# Reading a colloid monolayer: dipole moment, viscosity and mobility from particle counts and decay rates

## The data

Paramagnetic particles form a monolayer at a flat water-air interface. A magnetic field perpendicular to the interface gives each particle the same moment $m$, so the particles repel one another. The temperature is 298 K and the number density is $n =$ 0.006 µm⁻², both taken as free of error.

The values below are made for this exercise and rounded as data are. $S(q)$ is the static structure factor, and $\gamma(q)$ is the initial decay rate of the density correlation at in-plane wavenumber $q$.

| $q$ (µm⁻¹) | $S(q)$ | $\gamma(q)$ (s⁻¹) |
|---|---|---|
| 0.0300 | 0.838 | 9.72 × 10⁻⁴ |
| 0.0500 | 0.842 | 0.00214 |
| 0.100 | 0.852 | 0.00680 |

The particle count in a window much wider than the correlation length has a variance-to-mean ratio $V =$ 0.830. The standard errors are 1 % for each $\gamma$, 0.5 % for each $S(q)$ and 0.005 for $V$. All errors are independent.

**Task:** infer the moment $m$, the water viscosity $\eta$ and the single-particle diffusion coefficient $D_0$.

## Step 1: from the Smoluchowski equation to the decay rate

Let $P$ be the probability density of all $N$ in-plane positions, $U$ the potential energy and $\beta = 1/k_BT$. Drift and diffusion together give

$$\frac{\partial P}{\partial t}=\sum_{ij}\nabla_i\cdot \mathbf D_{ij}\cdot(\nabla_j+\beta\nabla_jU)P .$$

The matrix $\mathbf D_{ij}$ is symmetric and contains the coupling through the water. Define

$$\rho_q=\sum_j e^{i\mathbf q\cdot\mathbf r_j},\qquad F(q,t)=\frac1N\langle\rho_q^*(0)\rho_q(t)\rangle,\qquad F(q,0)=S(q).$$

For $P_{eq}\propto e^{-\beta U}$, the bracket acting on $P_{eq}\rho_q$ leaves $P_{eq}\nabla_j\rho_q$. One integration by parts, with vanishing boundary terms, then gives

$$\dot F(q,0)=-\frac1N\sum_{ij}\langle\nabla_i\rho_q^*\cdot\mathbf D_{ij}\cdot\nabla_j\rho_q\rangle=-q^2D_0H(q),$$

$$H(q)=\frac{1}{ND_0}\Big\langle\sum_{ij}\hat{\mathbf q}\cdot\mathbf D_{ij}\cdot\hat{\mathbf q}\;e^{i\mathbf q\cdot(\mathbf r_i-\mathbf r_j)}\Big\rangle .$$

The decay rate is $\gamma=-\dot F(q,0)/F(q,0)$, so

$$\gamma(q)=q^2D(q),\qquad D(q)=D_0\frac{H(q)}{S(q)} .$$

The combination $Y(q)=\gamma S/q^2=D_0H(q)$ therefore isolates the hydrodynamic part. If the particles were not coupled through the water, then $\mathbf D_{ij}=D_0\delta_{ij}\mathbf 1$, $H=1$, and $Y$ would be the same in every row.

## Step 2: the repulsion sets $S(0)$

Parallel moments perpendicular to the plane repel with

$$\beta u(r)=\frac{\ell^3}{r^3},\qquad \ell^3=\frac{\mu_0m^2}{4\pi k_BT}.$$

The model truncates the two-dimensional pressure after the second virial coefficient, $\Pi=nk_BT(1+nB)$. The substitution $x=\ell^3/r^3$ and an integration by parts give

$$B=\pi\int_0^\infty(1-e^{-\ell^3/r^3})\,r\,dr=\frac{\pi}{2}\Gamma(\tfrac13)\,\ell^2 ,$$

where $\Gamma$ is the gamma function. The compressibility theorem states $V=S(0)=k_BT\,\partial n/\partial\Pi$, hence

$$\frac1V=1+\pi\,\Gamma(\tfrac13)\,n\ell^2 .$$

## Step 3: the water sets $H(q)$

Treat each particle as a point force in the interface, and let the air carry no shear stress. Joining the water to its mirror image shows that a force $\mathbf f$ on the half space produces the flow of a force $2\mathbf f$ in unbounded water. The Oseen tensor is thus doubled:

$$\mathbf D_{ii}=D_0\mathbf 1,\qquad \mathbf D_{ij}=\frac{k_BT}{4\pi\eta r}(\mathbf 1+\hat{\mathbf r}\hat{\mathbf r})\quad(i\ne j).$$

To obtain $H$ to first order in density, the low-density pair distribution suffices: $g=e^{-\beta u}=1-(1-e^{-\beta u})$. The two parts contribute separately.

- **Uniform part, $g=1$.** With $k$ the wavenumber normal to the interface, the Fourier transform of the doubled Oseen tensor gives
$$\frac{2nk_BT}{\eta}\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,\frac{k^2}{(q^2+k^2)^2}=\frac{nk_BT}{2\eta q}.$$
- **Missing neighbours, $-(1-e^{-\beta u})$.** Keep the value at $q\to0$. The angular mean of $1+\cos^2\theta$ is $3/2$, and $\int_0^\infty(1-e^{-\ell^3/r^3})\,dr=\Gamma(\tfrac23)\ell$.

Together, to orders $q^{-1}$ and $q^0$,

$$Y(q)=a+\frac bq,\qquad b=\frac{nk_BT}{2\eta},\qquad a=D_0-c\,\ell b,\qquad c=\tfrac32\Gamma(\tfrac23).$$

In this model $D(q)$ grows as $1/q$ towards small $q$. Without coupling through the water it would tend to the finite value $D_0/V$.

## Step 4: inversion

The table gives $Y_1=$ 0.905, $Y_2=$ 0.721 and $Y_3=$ 0.579 µm²/s. The first and last rows fix the line:

$$b=\frac{q_1q_3(Y_1-Y_3)}{q_3-q_1},\qquad a=\frac{q_3Y_3-q_1Y_1}{q_3-q_1}.$$

This yields $b=$ 0.0140 µm/s and $a=$ 0.440 µm²/s. The count ratio yields $\ell=$ 2.01 µm. The parameters follow from

$$m=\sqrt{\frac{4\pi k_BT\ell^3}{\mu_0}},\qquad \eta=\frac{nk_BT}{2b},\qquad D_0=a+c\,\ell b .$$

## Step 5: how the errors carry through

All errors are propagated to first order. Since $Y$ is proportional to $\gamma S$, its relative error is $\varepsilon=\sqrt{\varepsilon_\gamma^2+\varepsilon_S^2}=$ 1.12 %.

**Moment.** Differentiating $\ell\propto(1/V-1)^{1/2}$ gives

$$\frac{\sigma_\ell}{\ell}=\frac{\sigma_V}{2V(1-V)},\qquad \frac{\sigma_m}{m}=\frac32\,\frac{\sigma_\ell}{\ell}.$$

At fixed $\sigma_V$ this error grows without bound as $V\to1$, the limit of vanishing repulsion.

**Viscosity.** Because $\eta\propto1/b$,

$$\frac{\sigma_\eta}{\eta}=\frac{\sigma_b}{b}=\varepsilon\,\frac{\sqrt{Y_1^2+Y_3^2}}{Y_1-Y_3}.$$

**Diffusion coefficient.** The errors of $a$ and $b$ are correlated, since both contain $Y_1$ and $Y_3$. Expressing $D_0$ through the independent data avoids a covariance term:

$$\sigma_{D_0}^2=\varepsilon^2\,\frac{[q_1Y_1(1-c\ell q_3)]^2+[q_3Y_3(1-c\ell q_1)]^2}{(q_3-q_1)^2}+(c\,b\,\sigma_\ell)^2 .$$

## Answer

| Parameter | Value | Standard error |
|---|---|---|
| $m$ (A m²) | 5.80 × 10⁻¹⁶ | 1.54 × 10⁻¹⁷ |
| $\eta$ (Pa s) | 8.84 × 10⁻⁴ | 3.26 × 10⁻⁵ |
| $D_0$ (µm²/s) | 0.497 | 0.00857 |

Two checks use the same data:

1. **Is the coupling through the water needed?** The difference $Y_1-Y_3$ exceeds ten of its standard errors, so the data reject $H=1$.
2. **Does the line hold in between?** The middle row was not used in the inversion. The line predicts 0.719 µm²/s there, and the deviation from $Y_2$ is smaller than its standard error of 0.00987 µm²/s.

The plot below shows $Y=\gamma S/q^2$ from the three rows against $1/q$, at $n=$ 0.006 µm⁻² and $T=$ 298 K, with the line $a+b/q$ drawn through the first and last rows. The middle point falls almost on this line, while the points climb well above the horizontal level $Y=D_0$ that $H=1$ would give. Extended to $1/q=0$, the line meets the axis at $a$, which lies below $D_0$ by the missing-neighbour term $c\,\ell b$.

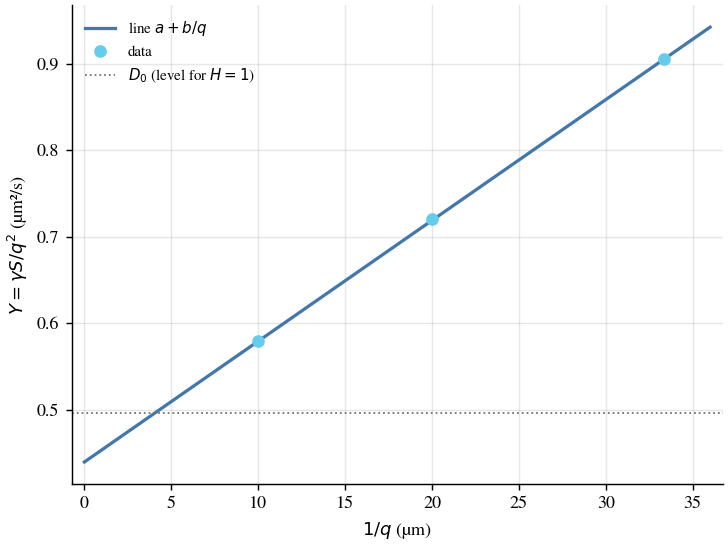

The error of $\ell$ supplies less than a tenth of the variance of $D_0$. Better counting statistics therefore sharpen $m$, while a sharper $D_0$ calls for better $\gamma$ and $S(q)$.